Appendix: Energy saving of a resonant sinusoidal clock

A load capacitance C that swings sinusoidally between 0 and V in a tuned loop of quality factor Q turns the energy

W_res = πCV²/(4Q)

into heat per clock cycle. Conventional full-swing driving of the same load turns CV² into heat per cycle, so the ratio of the two is π/(4Q). The heat produced inside the sustaining driver is not part of W_res. Two derivations follow, one from the heat in the loop resistance and one from the work of the driver.

1. Circuit and conventions

The clock grid is a lumped, constant capacitance C from the clock node to ground. A series path feeds the node. It contains a constant bias source V/2, the sustaining driver with voltage e(t), an inductance L and a resistance R. The resistance R stands for all losses of the loop outside the driver. The bias source takes charge back and returns it without loss.

Let v be the voltage on the capacitor and i the current that charges it. The deviations from the bias point are

u = v − V/2,  q = Cu,  i = dq/dt = C dv/dt.

Kirchhoff's voltage law, with the bias V/2 cancelled on both sides, reads

L di/dt + Ri + q/C = e(t).   (1)

The required clock waveform has angular frequency ω and period T = 2π/ω:

v(t) = (V/2)(1 − cos ωt),  u(t) = −(V/2) cos ωt.   (2)

The peak-to-peak swing is V, and the amplitude about the bias point is V/2. The loop is tuned to the clock, and Q is defined at the clock frequency:

ω²LC = 1,  Q = ωL/R = 1/(ωRC).   (3)

The two forms of Q agree because tuning makes ωL equal to 1/(ωC).

The oscillation energy is counted from the bias point. With i = (ωCV/2) sin ωt from (2), it is

E = ½Cu² + ½Li² = (CV²/8)(cos² ωt + ω²LC sin² ωt) = CV²/8.   (4)

It is constant in time, since ω²LC = 1.

2. The conventional reference

A conventional driver connects the capacitor to a constant supply V through a resistance r, waits until the node has settled, and then connects it to ground through a resistance, again until it has settled. One cycle contains one rise and one fall.

During the rise the current is (V/r) exp(−t/(rC)). The supply delivers

V ∫₀^∞ (V/r) exp(−t/(rC)) dt = CV²,

and the resistance receives

∫₀^∞ r (V/r)² exp(−2t/(rC)) dt = ½CV².

The other half, ½CV², is stored on the capacitor. The fall turns it into heat in the discharge path. The heat per cycle is therefore

W_conv = ½CV² + ½CV² = CV².   (5)

The resistance r has cancelled, so (5) holds for any r that lets the node settle in the time available.

3. First derivation: heat in the loop resistance

This route starts from the prescribed waveform and follows the current through the resistance.

Step 1, the current. Differentiation of (2) gives

i(t) = C dv/dt = (ωCV/2) sin ωt.   (6)

Step 2, the heating power. The same current flows through R, where it produces

Ri² = R (ω²C²V²/4) sin² ωt.

Step 3, the integral over one cycle. Since sin² ωt = ½(1 − cos 2ωt), and the cosine integrates to zero over T,

∫₀ᵀ sin² ωt dt = T/2 = π/ω.

The heat per cycle is then

W_res = R (ω²C²V²/4)(π/ω) = (π/4)(ωRC) CV².   (7)

Step 4, the quality factor. By (3), ωRC = 1/Q, and hence

W_res = πCV²/(4Q).   (8)

Division by (5) gives the ratio

W_res/W_conv = π/(4Q).   (9)

The factor 1/4 in (8) comes from the square of the amplitude V/2, and the factor π from the integral of sin² ωt over a period 2π/ω.

4. Second derivation: work of the driver as an area

This route does not evaluate the heat in R. It finds the voltage that the driver must supply, and then obtains its work from the closed curve that charge and driver voltage trace in one cycle.

Step 1, the response of the loop. In the settled state all quantities vary at the frequency ω. Write q(t) = Re[q̂ exp(jωt)] and e(t) = Re[ê exp(jωt)], with j² = −1. Equation (1) becomes

(1/C − ω²L + jωR) q̂ = ê.

With û = q̂/C, the ratio of capacitor voltage to driver voltage is

û/ê = 1/(1 − ω²LC + jωRC).   (10)

Tuning removes the first two terms of the denominator, so that

û/ê = 1/(jωRC) = −jQ.   (11)

The loop magnifies the driver voltage by the factor Q and delays it by a quarter of a cycle.

Step 2, the driver voltage. The swing in (2) requires |û| = V/2. By (11) the driver amplitude is V/(2Q). Since ê = jû/Q, the driver voltage runs a quarter of a cycle ahead of u:

q(t) = −q₀ cos ωt,  q₀ = CV/2,
e(t) = e₀ sin ωt,  e₀ = V/(2Q).   (12)

Step 3, the closed curve. Elimination of t from (12) gives

(q/q₀)² + (e/e₀)² = 1.

In a plane with q to the right and e upward, this is an ellipse with semi-axes q₀ and e₀. While q rises from −q₀ to q₀, e is positive and the point follows the upper arc. While q falls back, e is negative and the point follows the lower arc.

Step 4, the work. The driver does the work e dq when the charge dq passes through it. On the upper arc both e and dq are positive, and on the lower arc both are negative. Each arc thus contributes the positive area between itself and the q axis. The work per cycle is the area of the whole ellipse:

∮ e dq = πq₀e₀ = π (CV/2)(V/(2Q)) = πCV²/(4Q).   (13)

Step 5, from work to heat. The bias source contributes (V/2)∮dq = 0, because the charge returns to its initial value. The current and the capacitor voltage also return to their initial values, so the energies in L and C are unchanged after a cycle. Conservation of energy then equates the work (13) with the heat produced in the loop outside the driver:

W_res = πCV²/(4Q).

This is (8), and division by (5) again gives the ratio π/(4Q).

5. A clock grid with Q = 3

The grid has C = 1 nF, a clock frequency f = ω/(2π) = 3 GHz and Q = 3. The swing is an assumed V = 0.8 V. The energies, powers, driver voltage and current below rest on this assumption and belong to the model. The ratio π/(4Q), L and R do not depend on V.

Loop elements from (3):
L = 1/(ω²C) = 2.81 × 10⁻¹² H
R = 1/(ωCQ) = 0.0177 Ω

Amplitudes from (6) and (12):
current ωCV/2 = 7.54 A
driver voltage V/(2Q) = 0.133 V

Energy per cycle:
conventional, CV² = 0.640 nJ
resonant, πCV²/(4Q) = 0.168 nJ
ratio, π/(4Q) = 0.262

Power, as energy per cycle times f:
conventional, 1.92 W
resonant, 0.503 W

The difference is the budget for the sustaining driver. If the driver turns the energy W_d into heat per cycle, the total for the resonant clock is W_res + W_d. This total is below CV² when

W_d < CV² [1 − π/(4Q)].   (14)

For the model grid the right-hand side is 0.472 nJ per cycle, or 1.42 W. With W_d = 0, condition (14) reduces to Q > π/4.

6. Where a high-Q condition enters

By (4) and (8), the heat per cycle in units of the oscillation energy is

W_res/E = 2π/Q.   (15)

For Q = 3 this is 2.09. The loop turns more than its whole oscillation energy into heat in each cycle, and the driver replaces it while the cycle runs. This does not conflict with conservation of energy, because the energy supplied during a cycle is not limited by the energy stored at one instant.

A free oscillation behaves differently. Set e = 0 in (1) and release the loop at u = −V/2 with i = 0. For Q > 1/2 the solution is

u(t) = −(V/2) exp(−γt)[cos νt + (γ/ν) sin νt],
γ = ω/(2Q),  ν = ω√(1 − 1/(4Q²)).

Its current is proportional to exp(−γt) sin νt. After the time 2π/ν the current is zero again, and u has shrunk by the factor exp(−2πγ/ν). The energy is proportional to u² at that instant, so the energy lost is

W_free = (CV²/8){1 − exp[−2π/√(Q² − 1/4)]}.   (16)

For large Q the exponent is small, and the leading term of (16) is (CV²/8)(2π/Q) = πCV²/(4Q). A derivation that equates the driven loss with the loss of a free oscillation therefore needs Q to be large compared with 2π.

At Q = 3, equation (16) gives 0.110 CV², whereas the driven loop loses 0.262 CV². The free loss is lower because the amplitude falls during the cycle, while the driver holds the clock at its full swing. For the sustained clock, (8) is the applicable result at this Q. Neither derivation of it expands in 1/Q.

The heat per cycle, in units of CV², is plotted against Q for the driven loop (8) and the free oscillation (16); in these units both depend on Q alone. The two curves approach each other at large Q. Towards small Q the free loss levels off below the oscillation energy E = CV²/8, while the driven loss crosses E at Q = 2π and keeps rising.

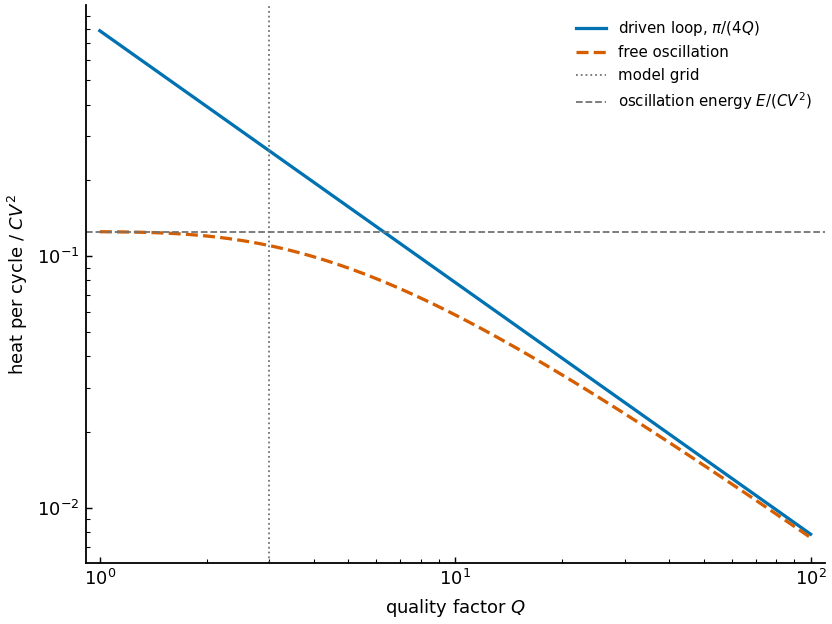

7. What each route assumes

Both routes assume a constant lumped capacitance C, a constant resistance R in series with it, and a settled sinusoidal swing between 0 and V. Both take the bias source as lossless and leave out the heat produced inside the driver. The ratio to CV² further assumes that the conventional driver uses a constant supply V and lets the node settle after each transition.

The first route assumes the waveform (2) and Joule's law for the resistance. It needs to know that the capacitor current passes through R. It uses neither the inductance nor the tuning condition up to (7). If the loop is detuned and the driver still enforces the same swing, (7) remains valid, with Q in (8) read as 1/(ωRC).

The second route assumes the linear loop equation (1), the tuning condition and conservation of energy over a closed cycle. It uses Q as the voltage magnification (11), and it obtains the loss at the driver terminals without an integral of Ri².

Detuning changes the second route in one step. By (1), the driver voltage for the prescribed q(t) becomes

e = (1/C − ω²L) q + R dq/dt.

The first term tilts the ellipse and contributes (1/C − ω²L)∮q dq = 0 to the work. The second contributes πωRq₀² = (π/4)(ωRC)CV², in agreement with (7). The enclosed area is thus unchanged at fixed swing, but the required driver amplitude rises to

(V/2)√[(1 − ω²LC)² + (ωRC)²].

Tuning therefore minimises the driver voltage with respect to L at fixed ω, R, C and V, while the heat in the loop stays the same.